\section*{Spin--orbit quenching of the $E\otimes e$ Jahn--Teller distortion at a trigonal defect}

\subsection*{Question (30 marks)}

A model point defect in a semiconductor has site symmetry $C_{3v}$ and one unpaired electron in an orbital doublet, so that its ground term is ${}^2E$. The doublet couples linearly to one pair of degenerate distortions $(Q_x,Q_y)=\rho(\cos\varphi,\sin\varphi)$ with force constant $k>0$ and coupling constant $\kappa>0$. Spin--orbit coupling splits the term by $\Delta>0$ at the symmetric geometry $\rho=0$. Define $E_{\rm JT}=\kappa^2/(2k)$.

\begin{enumerate}
\item Show that the potential surfaces are $V_\pm=\frac12k\rho^2\pm\sqrt{\kappa^2\rho^2+\Delta^2/4}$.
\item Show that the symmetric geometry is stable for $\Delta\ge 4E_{\rm JT}$, and that otherwise the minima lie on a circle with $\rho_0^2=(\kappa/k)^2-(\Delta/2\kappa)^2$.
\item Show that one circuit at fixed $\rho>0$ on the lower surface gives the two Kramers components the geometric phases $\pm\pi\left[1-\Delta/\sqrt{\Delta^2+4\kappa^2\rho^2}\right]$, modulo $2\pi$.
\end{enumerate}

Derive these results by two independent methods, state what each method assumes, and evaluate them for three model defects.

\subsection*{Model and conventions (4 marks)}

Let $|a\rangle$ and $|b\rangle$ be the real orbitals of the doublet. A linear distortion of type $e$ has no totally symmetric part, so its coupling matrix is traceless. Without spin--orbit coupling this matrix is real and symmetric. The two independent matrices of this kind transform as $E$ and pair with $(Q_x,Q_y)$, which leaves one coupling constant:
\begin{equation}
H_{\rm JT}=\kappa Q_x\bigl(|a\rangle\langle a|-|b\rangle\langle b|\bigr)+\kappa Q_y\bigl(|a\rangle\langle b|+|b\rangle\langle a|\bigr).
\label{jt}
\end{equation}

Spin--orbit coupling is a sum of orbital matrices times the spin Pauli matrices $\sigma_x,\sigma_y,\sigma_z$. The product is even under time reversal and the spin matrices are odd, so each orbital matrix is odd. In real orbitals it is therefore imaginary and antisymmetric, hence a multiple of $i(|b\rangle\langle a|-|a\rangle\langle b|)$. This matrix belongs to $A_2$. With $z$ along the threefold axis, $\sigma_z$ belongs to $A_2$ while $\sigma_x$ and $\sigma_y$ belong to $E$. The invariant coupling at the symmetric geometry thus contains $\sigma_z$ alone. This form is kept at $\rho>0$.

In the complex orbitals $|\pm\rangle=(|a\rangle\pm i|b\rangle)/\sqrt2$, let $\tau_x,\tau_y,\tau_z$ be the orbital Pauli matrices. The first bracket in (\ref{jt}) becomes $\tau_x$, the second becomes $\tau_y$, and $i(|b\rangle\langle a|-|a\rangle\langle b|)$ becomes $\tau_z$. The spin operator $\sigma_z$ commutes with the Hamiltonian and has the eigenvalues $s=\pm1$. For each $s$,
\begin{equation}
H_s=\frac12k\rho^2+h_s,\qquad
h_s=\kappa\rho(\cos\varphi\,\tau_x+\sin\varphi\,\tau_y)+s\frac{\Delta}{2}\tau_z .
\label{model}
\end{equation}
The signs of $|b\rangle$, $Q_x$ and $Q_y$ are chosen so that $\kappa$ and $\Delta$ are positive in this form. Time reversal exchanges $|+\rangle$ with $|-\rangle$ and reverses the spin, so it maps the block $s=+1$ onto the block $s=-1$. The two blocks supply the two Kramers components.

The nuclei are treated as classical coordinates. A circuit runs from $\varphi=0$ to $\varphi=2\pi$ at fixed $\rho>0$. A parallel-transported state returns multiplied by $e^{i\gamma_s}$, with the dynamical phase removed, and $\gamma_s$ is defined modulo $2\pi$. Since $\sigma_z$ is conserved, the circuit does not mix the components.

\subsection*{First derivation: diagonalisation and the Berry connection (10 marks)}

\paragraph{Surfaces.} The Pauli matrices anticommute and each has unit square. The cross terms in $h_s^2$ cancel, leaving
\begin{equation}
h_s^2=R^2,\qquad R=\sqrt{\kappa^2\rho^2+\frac{\Delta^2}{4}} .
\label{radius}
\end{equation}
Because $h_s$ has zero trace, its eigenvalues are $+R$ and $-R$. Hence
\begin{equation}
V_\pm(\rho)=\frac12k\rho^2\pm R .
\label{surfaces}
\end{equation}
Neither $s$ nor $\varphi$ enters, so each surface is doubly degenerate and has circular symmetry.

\paragraph{Stationary points.} From $dR/d\rho=\kappa^2\rho/R$,
\begin{equation}
\frac{dV_-}{d\rho}=\rho\left(k-\frac{\kappa^2}{R}\right).
\label{slope}
\end{equation}
One stationary point is $\rho=0$. Any other satisfies $R=\kappa^2/k=2E_{\rm JT}$. For $\rho>0$ the radius obeys $R>\Delta/2$, so this second condition has a solution if and only if $\Delta<4E_{\rm JT}$. Squaring it gives
\begin{equation}
\kappa^2\rho_0^2+\frac{\Delta^2}{4}=\frac{\kappa^4}{k^2}
\quad\Longrightarrow\quad
\rho_0^2=\left(\frac{\kappa}{k}\right)^2-\left(\frac{\Delta}{2\kappa}\right)^2 .
\label{rho0}
\end{equation}

\paragraph{Stability.} The bracket in (\ref{slope}) increases with $\rho$, because $R$ does. Its value at the origin is
\begin{equation}
k-\frac{2\kappa^2}{\Delta}=k\left(1-\frac{4E_{\rm JT}}{\Delta}\right),
\label{curvature}
\end{equation}
which is also the curvature of $V_-$ there.

If $\Delta\ge4E_{\rm JT}$, the bracket is non-negative at the origin and positive for every $\rho>0$. The lower surface then rises in all directions, and $\rho=0$ is its sole minimum. At equality the curvature vanishes, but the surface still rises.

If $\Delta<4E_{\rm JT}$, the bracket is negative for $0<\rho<\rho_0$ and positive for $\rho>\rho_0$. The origin is a local maximum and the circle $\rho=\rho_0$ is the set of minima. Substituting (\ref{rho0}) and $R=2E_{\rm JT}$ into (\ref{surfaces}) gives
\begin{equation}
V_-(\rho_0)=-E_{\rm JT}-\frac{\Delta^2}{16E_{\rm JT}} .
\label{emin}
\end{equation}
Since $V_-(0)=-\Delta/2$, the distortion lowers the energy by
\begin{equation}
S=V_-(0)-V_-(\rho_0)=E_{\rm JT}\left(1-\frac{\Delta}{4E_{\rm JT}}\right)^2 .
\label{stab}
\end{equation}

\paragraph{Geometric phase.} Define $\theta$ by $\cos\theta=\Delta/(2R)$ and $\sin\theta=\kappa\rho/R$, with $0<\theta<\pi/2$. For $s=+1$,
\begin{equation}
h_+=R\left(\begin{array}{cc}\cos\theta&e^{-i\varphi}\sin\theta\\ e^{i\varphi}\sin\theta&-\cos\theta\end{array}\right),\qquad
u_+=\left(\begin{array}{c}-\sin(\theta/2)\\ e^{i\varphi}\cos(\theta/2)\end{array}\right).
\label{uplus}
\end{equation}
Multiplication confirms $h_+u_+=-Ru_+$. Reversing the sign of $\Delta$ replaces $\theta$ by $\pi-\theta$, so the lower state for $s=-1$ is
\begin{equation}
u_-=\left(\begin{array}{c}-\cos(\theta/2)\\ e^{i\varphi}\sin(\theta/2)\end{array}\right).
\label{uminus}
\end{equation}
Both vectors are normalised and single-valued on the circuit.

Write the transported state as $e^{i\chi}u_s$. Parallel transport requires its overlap with its own derivative to vanish, so $d\chi/d\varphi=i\langle u_s|\partial_\varphi u_s\rangle$. The phase is therefore
\begin{equation}
\gamma_s=i\int_0^{2\pi}\langle u_s|\partial_\varphi u_s\rangle\,d\varphi .
\label{connection}
\end{equation}
The lower component of each vector supplies the whole derivative. This gives
\begin{equation}
\gamma_+=-2\pi\cos^2\frac{\theta}{2}=-2\pi+\pi(1-\cos\theta),\qquad
\gamma_-=-2\pi\sin^2\frac{\theta}{2}=-\pi(1-\cos\theta).
\label{twophases}
\end{equation}
Dropping the multiple of $2\pi$ and inserting $\cos\theta$,
\begin{equation}
\gamma_s=s\pi\left[1-\frac{\Delta}{\sqrt{\Delta^2+4\kappa^2\rho^2}}\right]\quad(\mathrm{mod}\ 2\pi).
\label{phase}
\end{equation}

\subsection*{Second derivation: variation of the orbital vector and a product of overlaps (10 marks)}

This route neither solves an eigenvalue equation nor differentiates a potential surface.

\paragraph{Energy of a trial state.} A normalised orbital state in the block $s$ has the real unit vector ${\bf n}=\langle\mbox{\boldmath$\tau$}\rangle$, and every unit vector belongs to such a state. Its energy at a given distortion is
\begin{equation}
E({\bf Q},{\bf n})=\frac12k\rho^2+{\bf b}\cdot{\bf n},\qquad
{\bf b}=\left(\kappa Q_x,\ \kappa Q_y,\ \frac{s\Delta}{2}\right).
\label{trial}
\end{equation}
By the Cauchy--Schwarz inequality, ${\bf b}\cdot{\bf n}$ lies between $-|{\bf b}|$ and $+|{\bf b}|$, and both bounds are reached. The Rayleigh--Ritz principle identifies the lowest and highest values with the two eigenvalues. As $|{\bf b}|^2=\kappa^2\rho^2+\Delta^2/4$, the required surfaces follow.

\paragraph{Relaxing the lattice first.} The lowest energy over both ${\bf Q}$ and ${\bf n}$ does not depend on the order of minimisation. Hold ${\bf n}$ fixed, write ${\bf n}_\perp=(n_x,n_y)$ and complete the square:
\begin{equation}
E=\frac k2\left|{\bf Q}+\frac{\kappa}{k}{\bf n}_\perp\right|^2-E_{\rm JT}|{\bf n}_\perp|^2+\frac{s\Delta}{2}n_z .
\label{square}
\end{equation}
The relaxed distortion is ${\bf Q}=-\kappa{\bf n}_\perp/k$. Let $w=-sn_z$, so that $-1\le w\le1$ and $|{\bf n}_\perp|^2=1-w^2$. The relaxed energy is
\begin{equation}
W(w)=-E_{\rm JT}(1-w^2)-\frac{\Delta}{2}w
=E_{\rm JT}\left(w-\frac{\Delta}{4E_{\rm JT}}\right)^2-E_{\rm JT}-\frac{\Delta^2}{16E_{\rm JT}} .
\label{parabola}
\end{equation}
The problem is now that of a parabola on a finite interval. The Jahn--Teller coupling, net of the elastic cost, contributes $-E_{\rm JT}(1-w^2)$, which favours orbital mixing, while the spin--orbit term $-\Delta w/2$ favours the unmixed state $w=1$.

\paragraph{Strong spin--orbit coupling.} If $\Delta\ge4E_{\rm JT}$, the vertex lies at or beyond $w=1$. The lowest value on the interval is $W(1)=-\Delta/2$, reached at $w=1$ alone. There ${\bf n}_\perp=0$, and (\ref{square}) then requires ${\bf Q}=0$. The symmetric geometry is the unique global minimum and is stable.

\paragraph{Weak spin--orbit coupling.} If $\Delta<4E_{\rm JT}$, the vertex $w_0=\Delta/(4E_{\rm JT})$ lies inside the interval. The relaxed distortion has the radius
\begin{equation}
\rho_0=\frac{\kappa}{k}\sqrt{1-w_0^2}
=\frac{\kappa}{k}\sqrt{1-\left(\frac{\Delta}{4E_{\rm JT}}\right)^2} .
\label{rhosecond}
\end{equation}
Since $4E_{\rm JT}=2\kappa^2/k$, squaring gives
\begin{equation}
\rho_0^2=\frac{\kappa^2}{k^2}-\frac{\kappa^2}{k^2}\,\frac{k^2\Delta^2}{4\kappa^4}
=\left(\frac{\kappa}{k}\right)^2-\left(\frac{\Delta}{2\kappa}\right)^2 .
\label{rhosquare}
\end{equation}
The direction of ${\bf n}_\perp$ is free, so the minima form a circle.

It remains to show that the origin is unstable, not merely higher than the circle. For $w_0<w<1$ the parabola gives $W(w)<W(1)$. The corresponding distortion $\rho(w)=(\kappa/k)\sqrt{1-w^2}$ tends to zero as $w\to1$. The variational bound then yields
\begin{equation}
V_-(\rho(w))\le W(w)<W(1)=V_-(0).
\label{instability}
\end{equation}
Points of lower energy thus lie arbitrarily close to the origin.

\paragraph{Geometric phase from overlaps.} At fixed $\rho$ the lower state has ${\bf n}=-{\bf b}/|{\bf b}|$. Therefore
\begin{equation}
n_z=-sw,\qquad w=\frac{\Delta}{\sqrt{\Delta^2+4\kappa^2\rho^2}} .
\label{nz}
\end{equation}
The operator $U(\delta)=\exp(-i\delta\tau_z/2)$ rotates $(\tau_x,\tau_y)$ so that $U(\delta)h_s(\varphi)U^\dagger(\delta)=h_s(\varphi+\delta)$. If $v_0$ is a lower state at $\varphi=0$, then $v_j=U(2\pi j/N)v_0$ is one at $\varphi=2\pi j/N$.

For $N$ points on the circle, form the closed product
\begin{equation}
P_N=\langle v_0|v_1\rangle\langle v_1|v_2\rangle\cdots\langle v_{N-1}|v_0\rangle .
\label{product}
\end{equation}
Each state enters once as a bra and once as a ket, so its arbitrary phase cancels. Choose the phases so that every overlap between successive states is positive. This is discrete parallel transport. The transported end state is $e^{i\gamma_s}v_0$ in the limit $N\to\infty$, while the last factor in (\ref{product}) contains $v_0$ itself. Hence $P_N\to e^{-i\gamma_s}$.

Now evaluate the product. The first $N-1$ factors equal
\begin{equation}
\langle v_0|U(2\pi/N)|v_0\rangle=\cos\frac{\pi}{N}-in_z\sin\frac{\pi}{N} .
\label{factor}
\end{equation}
Because $U(2\pi)=-1$, the closing factor is minus the same quantity. Thus
\begin{equation}
P_N=-\left(\cos\frac{\pi}{N}-in_z\sin\frac{\pi}{N}\right)^N .
\label{closed}
\end{equation}
The logarithm of the bracket is $-i\pi n_z/N$ plus terms of order $N^{-2}$. Multiplication by $N$ and the limit give
\begin{equation}
e^{-i\gamma_s}=-e^{-i\pi n_z}=-e^{i\pi sw}=e^{-i\pi s(1-w)} .
\label{limit}
\end{equation}
The last step uses $-1=e^{-i\pi s}$ for $s=\pm1$. Consequently $\gamma_s=s\pi(1-w)$ modulo $2\pi$, which is the required phase after insertion of (\ref{nz}).

\subsection*{What each route assumes (3 marks)}

\paragraph{Both routes.} The doublet is isolated from other electronic states. One pair of $e$ distortions acts, with harmonic elasticity and linear coupling. The spin--orbit matrix keeps its form and size at the symmetric geometry. The nuclei are classical, and the phase refers to transport within one nondegenerate level of each spin block. The gap $2R$ is at least $\Delta>0$, so the level is nondegenerate.

\paragraph{First route.} The stability argument needs a differentiable lower surface, which $\Delta>0$ secures at the origin. The phase calculation needs a smooth, single-valued eigenvector along the circuit. It does not need constant $\theta$: derivatives of the real amplitudes contribute half the derivative of the norm, which is zero. On a loop with varying $\rho>0$ that winds once round the origin, the same connection gives $\gamma_s=\frac s2\int_0^{2\pi}(1-\cos\theta)\,d\varphi$ modulo $2\pi$, if $\varphi$ parametrises the loop.

\paragraph{Second route.} The minimisation needs the Rayleigh--Ritz principle and $k>0$. The completed square uses the harmonic and linear terms together. No derivative at the origin is taken, so the result for $\rho_0$ includes $\Delta=0$, where $w_0=0$ and $\rho_0=\kappa/k$. The phase calculation uses the rotation $U$ to make all overlaps equal, and so it uses the circular symmetry of the model and of the path.

\subsection*{Evaluation for three model defects (3 marks)}

Take an assumed force constant of 10 eV/\AA$^2$ and an assumed coupling constant of 1 eV/\AA{} for all three defects. Then $E_{\rm JT}$ is 50 meV, the threshold $4E_{\rm JT}$ is 200 meV, and the radius without spin--orbit coupling, $\rho_{\rm J}=\kappa/k$, is 0.100 \AA. The assumed splittings are 20 meV for defect A, 120 meV for B and 300 meV for C. The phases below are those of $s=+1$, and those of $s=-1$ have the opposite sign.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & A & B & C\\
\hline
$\Delta$ (meV) & 20 & 120 & 300\\
$\Delta/(4E_{\rm JT})$ & 0.100 & 0.600 & 1.50\\
$\rho_0$ (\AA) & 0.0995 & 0.0800 & none\\
$S$ (meV) & 40.5 & 8 & none\\
$\gamma_+/\pi$ at $\rho_0$ & 0.900 & 0.400 & none\\
$\gamma_+/\pi$ at $\rho_{\rm J}$ & 0.900 & 0.486 & 0.168\\
\hline
\end{tabular}
\end{center}

Defects A and B lie below the threshold and distort. Defect C lies above it and keeps the threefold axis, with a curvature of 3.33 eV/\AA$^2$ at the origin from (\ref{curvature}). On the common circle $\rho_{\rm J}$ the phase decreases from A to B to C. At the minima of A and B, $R=2E_{\rm JT}$, so the phase reduces to
\begin{equation}
\gamma_s(\rho_0)=s\pi\left(1-\frac{\Delta}{4E_{\rm JT}}\right)\quad(\mathrm{mod}\ 2\pi).
\label{phasemin}
\end{equation}
Together with (\ref{stab}), this gives $S=E_{\rm JT}(\gamma_+/\pi)^2$ when $\gamma_+$ is taken between $0$ and $\pi$. In this model the stabilisation energy and the geometric phase at the minimum therefore vanish together at $\Delta=4E_{\rm JT}$.

The stability step, from (\ref{slope}) to (\ref{stab}), is illustrated by a cut through the lower surface along $Q_x$ at $Q_y=0$, measured from its value at the origin, for the three defects and for the threshold splitting, with $k=10$ eV/\AA$^2$ and $\kappa=1$ eV/\AA{} held fixed. For A and B the origin is a local maximum between two minima, which are the points where the cut crosses the circle $\rho=\rho_0$, and their depth is $S$. At the threshold the two have merged into one flat-bottomed minimum at the origin, and for C this minimum is curved.

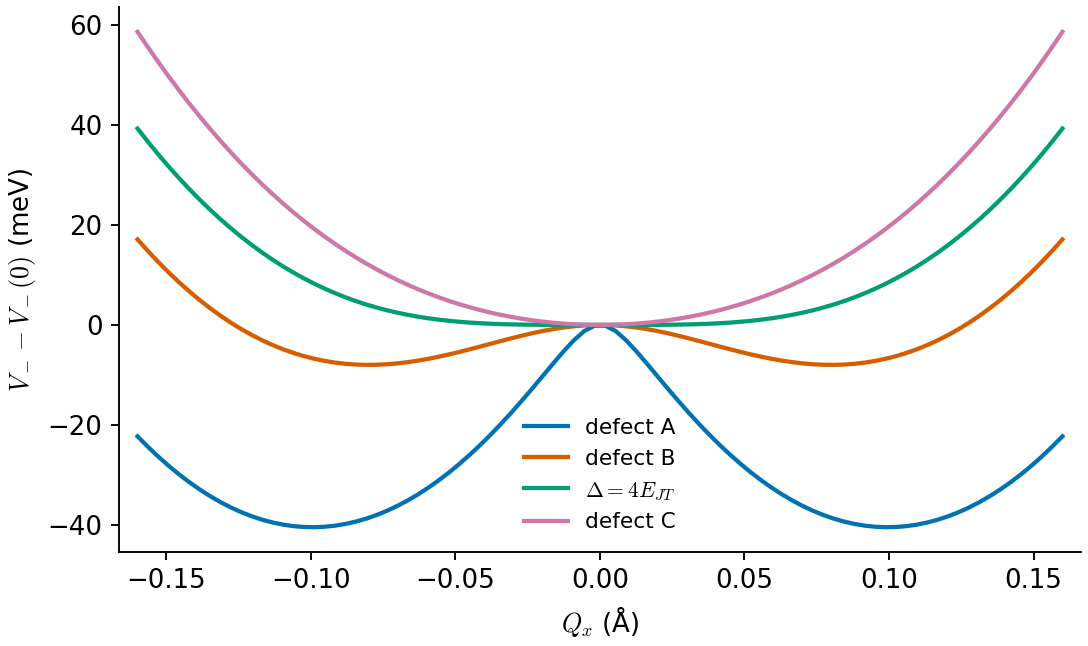

